# Preston linearity from a local removal law

A rough pad touches a wafer at separate spots, and material leaves the wafer at these spots. Let the removal rate at a point under a spot depend on the contact pressure $q$ at that point, in any way for which the integrals below converge. If the heights of the pad asperities are exponentially distributed, the removal rate averaged over the wafer is proportional to the nominal pressure $p$. For a local rate $kVq^m$ the average is

$$
W=\frac{2}{\sqrt\pi}\,\Gamma\!\left(1+\frac m2\right)k\,V\,p\,Q^{m-1},\qquad Q=\frac{2E^*}{\pi}\sqrt{\frac sR},\qquad m>-2 .
$$

The derivation first finds how the contact area is distributed over pressure, then applies the local law to that distribution.

## Premises and conventions

Pressures are positive in compression. The nominal pressure $p$ is the normal load divided by the nominal area, which includes the parts of the wafer that the pad does not touch. The relative sliding speed $V$ is the same at every spot.

1. **Surface.** The wafer is flat. The pad carries $\eta$ asperities per unit nominal area, each with a paraboloidal tip of radius of curvature $R$.
2. **Heights.** Tip heights $z$ above a reference plane of the pad have the probability density
$$
\phi(z)=\frac1s\,e^{-z/s},\qquad z\ge 0 .
$$
The wafer lies at a separation $d\ge 0$ from the same plane.
3. **Contact.** Each touching tip obeys Hertz's law for linear elastic bodies with small surface slopes and no adhesion. Spots do not influence one another, and sliding does not change the normal pressure.
4. **Load.** The spots carry the whole load; the slurry carries none.
5. **Removal.** At a point under a spot the surface recedes at a speed $w(q,V)\ge 0$. This speed depends on $q$ and $V$, but not separately on the size of the spot or on $p$. Outside the spots the removal rate is zero.

The contact modulus $E^*$ combines the two bodies:

$$
\frac1{E^*}=\frac1{M_{\rm pad}}+\frac1{M_{\rm wafer}},\qquad M=\frac{E}{1-\nu^2},
$$

where $E$ is Young's modulus and $\nu$ is Poisson's ratio.

The average rate $W$ is the volume removed per unit time and unit nominal area. If the motion brings every wafer site under the spots equally often, $W$ is also the mean speed at which the wafer surface recedes.

## One spot

A tip of height $z>d$ is compressed by $\delta=z-d$. Hertz's law gives a circular spot of radius $a$ with

$$
a^2=R\delta,\qquad q(r)=q_0\sqrt{1-\frac{r^2}{a^2}},\qquad q_0=\frac{2E^*}{\pi}\sqrt{\frac{\delta}{R}} .
$$

The pressure falls from $q_0$ at the centre to zero at the edge. The region in which it exceeds a chosen value $q<q_0$ is therefore a disc. Its radius $r_q$ satisfies $r_q^2=a^2(1-q^2/q_0^2)$, so its area is

$$
\pi r_q^2=\pi R\delta\left(1-\frac{q^2}{q_0^2}\right).
$$

Now insert $q_0^2=(2E^*/\pi)^2\,\delta/R$. The second term becomes independent of $\delta$:

$$
\delta\,\frac{q^2}{q_0^2}=R\left(\frac{\pi q}{2E^*}\right)^2\equiv\delta_q .
$$

The area at pressure above $q$ is thus

$$
\pi r_q^2=\pi R\,(\delta-\delta_q)\qquad\text{for }\delta>\delta_q,
$$

and it is zero for $\delta\le\delta_q$. The length $\delta_q$ is the compression at which the central pressure just reaches $q$. With the pressure scale $Q=(2E^*/\pi)\sqrt{s/R}$ it reads

$$
\delta_q=s\,\frac{q^2}{Q^2}.
$$

Hence $Q$ is the central pressure of a spot whose compression equals the height scale $s$.

## All spots

The number of spots per unit nominal area with compression between $\delta$ and $\delta+d\delta$ is

$$
\eta\,\phi(d+\delta)\,d\delta
=\eta e^{-d/s}\,\frac{e^{-\delta/s}}{s}\,d\delta
\equiv N\,\frac{e^{-\delta/s}}{s}\,d\delta,
\qquad N=\eta e^{-d/s}.
$$

Integration over $\delta$ from zero to infinity shows that $N$ is the number of spots per unit nominal area. The separation enters through $N$ alone: the normalized distribution of compressions, $e^{-\delta/s}/s$, does not depend on $d$. This is the step that uses the exponential form of the heights.

Let $A(q)$ be the fraction of the nominal area that is in contact at a pressure above $q$. Adding the discs gives

$$
A(q)=N\int_{\delta_q}^{\infty}\pi R(\delta-\delta_q)\,\frac{e^{-\delta/s}}{s}\,d\delta .
$$

Substitute $\delta=\delta_q+su$:

$$
A(q)=N\pi Rs\,e^{-\delta_q/s}\int_0^\infty u\,e^{-u}\,du
=N\pi Rs\,e^{-q^2/Q^2}.
$$

At $q=0$ this is the whole contact fraction, $\alpha=N\pi Rs$. Therefore

$$
A(q)=\alpha\,e^{-q^2/Q^2},
$$

and the area fraction at pressures between $q$ and $q+dq$ is

$$
-\frac{dA}{dq}\,dq=\alpha\,\frac{2q}{Q^2}\,e^{-q^2/Q^2}\,dq .
$$

This is a Rayleigh distribution of pressure over the contact area. Its scale $Q$ contains the modulus and the shape of the asperities, but not the load. A larger load increases $\alpha$ and leaves the distribution of pressures within the contact unchanged.

## The load fixes the contact area

The nominal pressure is the integral of the contact pressure over the contact area, per unit nominal area:

$$
p=\alpha\int_0^\infty q\,\frac{2q}{Q^2}\,e^{-q^2/Q^2}\,dq .
$$

With $t=q^2/Q^2$ one has $dt=2q\,dq/Q^2$ and $q=Q\sqrt t$, so

$$
p=\alpha Q\int_0^\infty t^{1/2}e^{-t}\,dt
=\alpha Q\,\Gamma\!\left(\frac32\right)=\frac{\sqrt\pi}{2}\,\alpha Q .
$$

The contact fraction is therefore proportional to the nominal pressure:

$$
\alpha=\frac{2p}{\sqrt\pi\,Q}.
$$

The forces on the spots give the same relation. Integrating $q(r)$ over one spot gives the Hertz force $F=\tfrac43E^*R^{1/2}\delta^{3/2}$. Summed over the spots, it yields

$$
p=N\,\frac43E^*R^{1/2}s^{3/2}\,\Gamma\!\left(\frac52\right)
=N E^*\sqrt{\pi R}\,s^{3/2},
$$

because $\Gamma(5/2)=3\sqrt\pi/4$. Inserting $\alpha=N\pi Rs$ and the definition of $Q$ into $\sqrt\pi\,\alpha Q/2$ gives this expression again.

The condition $d\ge0$ means $N\le\eta$. In terms of pressure it is

$$
p\le p_{\max}=\eta E^*\sqrt{\pi R}\,s^{3/2}.
$$

Within this range each nominal pressure has one separation, $d=s\ln(p_{\max}/p)$.

## The average for a general local law

The average removal rate is the local rate integrated over the same area distribution:

$$
W=\alpha\int_0^\infty w(q,V)\,\frac{2q}{Q^2}\,e^{-q^2/Q^2}\,dq
=\alpha\int_0^\infty w(Q\sqrt t,V)\,e^{-t}\,dt .
$$

Replacing $\alpha$ by its value in terms of $p$ gives

$$
W=p\,\frac{2}{\sqrt\pi\,Q}\int_0^\infty w(Q\sqrt t,V)\,e^{-t}\,dt .
$$

The integral does not contain $p$. Thus $W$ is proportional to $p$ for every local law for which the integral converges. The local law sets the coefficient of proportionality. If $w$ is also proportional to $V$, then $W$ is proportional to $pV$, which is Preston's law.

A local threshold shows what this means. Let $w=kV$ for $q>q_c$ and $w=0$ for $q\le q_c$. The integral then starts at $t=q_c^2/Q^2$, and

$$
W=\frac{2kVp}{\sqrt\pi\,Q}\,e^{-q_c^2/Q^2}.
$$

The threshold lowers the coefficient. It creates no threshold in the nominal pressure, since the fraction of the contact area above $q_c$ does not depend on $p$.

## Power laws

For $w=kVq^m$ the coefficient $k$ has the dimension of pressure to the power $-m$. The integral becomes

$$
\int_0^\infty kV\,Q^m t^{m/2}e^{-t}\,dt
=kV\,Q^m\,\Gamma\!\left(1+\frac m2\right).
$$

At large $t$ the exponential makes it converge for every $m$. Near $t=0$ the integrand varies as $t^{m/2}$, which is integrable if and only if $m/2>-1$. With the prefactor of the general result,

$$
W=\frac{2}{\sqrt\pi}\,\Gamma\!\left(1+\frac m2\right)k\,V\,p\,Q^{m-1},\qquad m>-2 .
$$

The condition on $m$ can be traced to the edge of a single spot, where $q$ goes to zero. With $v=1-r^2/a^2$, the volume removed per unit time under one spot is

$$
\int_0^a kVq(r)^m\,2\pi r\,dr
=kV\,\pi a^2q_0^m\int_0^1v^{m/2}\,dv
=\frac{kV\,\pi a^2q_0^m}{1+m/2}.
$$

For $m\le-2$ the integral over $v$ diverges at the edge, $v=0$. For $m>-2$ one can sum this expression over the spots. Since $a^2q_0^m=Rs\,Q^m(\delta/s)^{1+m/2}$, the sum is

$$
W=\frac{N\pi Rs\,kVQ^m}{1+m/2}\,\Gamma\!\left(2+\frac m2\right)
=\alpha\,kVQ^m\,\Gamma\!\left(1+\frac m2\right).
$$

The last step uses $\Gamma(x+1)=x\Gamma(x)$ with $x=1+m/2$. Inserting $\alpha=2p/(\sqrt\pi\,Q)$ recovers the result.

Two cases follow directly:

- **$m=1$.** Since $\Gamma(3/2)=\sqrt\pi/2$, the average is $W=kVp$. A local law linear in pressure gives the same coefficient on the wafer scale, whatever the values of $E^*$, $R$ and $s$.
- **$m=0$.** Since $\Gamma(1)=1$, the average is $W=\alpha kV=2kVp/(\sqrt\pi\,Q)$. The local rate is the same throughout the contact, and the linearity in $p$ comes from the contact area.

At fixed $k$, $V$ and $p$, the average varies as $Q^{m-1}$. For $m=0$ a stiffer pad therefore lowers $W$, because it carries the same load on a smaller contact area.

## Illustration: copper removal limited by its passive film

Consider a polycrystalline copper disc, thick enough to be treated as an elastic half-space. In the model, a passive film forms on the copper and consumes a metal thickness $h$. Each passage of an abrasive strips the film completely at any contact pressure, and the film is restored before the next passage. Let $\ell$ be the sliding distance over which the abrasives in a spot sweep an area equal to that of the spot, and let $\ell$ be independent of pressure. A contacted point is then swept on average $V/\ell$ times per unit time. The local rate is

$$
w=\frac{h}{\ell}\,V,\qquad\text{so}\qquad m=0,\quad k=\frac h\ell .
$$

The amount of film formed between passages limits the removal, and a higher contact pressure does not increase it.

The elastic constants of copper at room temperature are compiled values listed by D. N. Blaschke: $C_{11}=$ 168.3 GPa, $C_{12}=$ 121.2 GPa and $C_{44}=$ 75.7 GPa. The polycrystal is modelled as isotropic with the Voigt averages

$$
K=\frac{C_{11}+2C_{12}}3,\qquad
G=\frac{C_{11}-C_{12}+3C_{44}}5,\qquad
M_{\rm Cu}=4G\,\frac{K+G/3}{K+4G/3}.
$$

The last formula is $E/(1-\nu^2)$ written in terms of the bulk modulus $K$ and the shear modulus $G$. It gives $M_{\rm Cu}=$ 162 GPa.

The remaining inputs are conditions of the exercise or assumed parameters of the model:

| Quantity | Value | Status |
|---|---:|---|
| Nominal pressure $p$ | 20 kPa | given |
| Sliding speed $V$ | 1 m/s | given |
| Pad modulus $M_{\rm pad}$ | 100 MPa | assumed |
| Tip radius $R$ | 50 µm | assumed |
| Height scale $s$ | 2 µm | assumed |
| Asperity density $\eta$ | 100 per mm² | assumed |
| Copper thickness per passage $h$ | 1 nm | assumed |
| Sweep distance $\ell$ | 200 µm | assumed |

The contact modulus is $E^*=$ 99.94 MPa. Copper contributes 0.062 percent of the total compliance $1/E^*$, so the pad determines the contact modulus in this model. The pressure scale is $Q=$ 12.7 MPa.

The upper limit of the linear range is $p_{\max}=$ 354 kPa. The given pressure lies below it, and the separation is $d=$ 5.75 µm. The contact fraction is

$$
\alpha=\frac{2p}{\sqrt\pi\,Q},
$$

which evaluates to 0.00177. The mean pressure over the contact area, $p/\alpha$, is 11.3 MPa.

The film parameters give $k=$ 5.00 × 10⁻⁶ and a local removal rate $kV=$ 5 µm/s. Multiplication by the contact fraction gives the wafer-average rate

$$
W=\frac{2}{\sqrt\pi}\,\frac{kVp}{Q},
$$

with the value 8.87 nm/s. The corresponding Preston coefficient, $W/(pV)$, is 4.43 × 10⁻¹³ Pa⁻¹.

Twice the nominal pressure still lies below $p_{\max}$. It brings the wafer closer to the pad by $s\ln2=$ 1.39 µm, doubles the number of spots and raises the average rate to 17.7 nm/s. The local rate under each spot remains $kV$.

A larger load increases the contact area and leaves the distribution of pressures within it unchanged. The figure shows this for the area fraction per unit contact pressure, $-dA/dq$, at nominal pressures of 10, 20 and 40 kPa, with $Q$ fixed at 12.7 MPa. Each doubling of $p$ doubles the height of the curve everywhere, while the position of the maximum and the mean contact pressure, marked by the vertical line, stay the same.

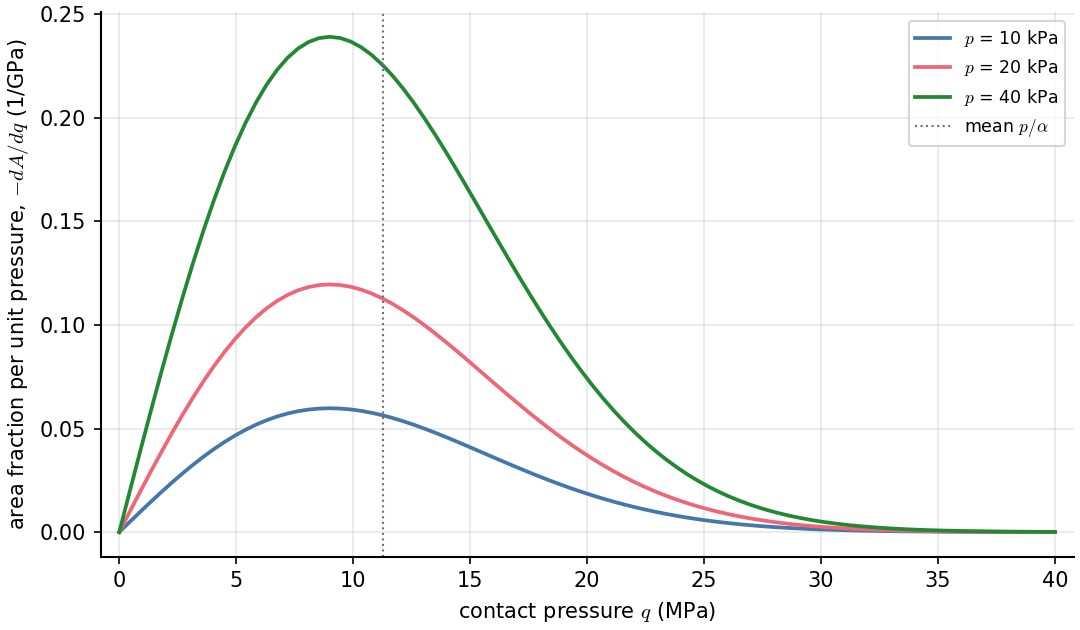

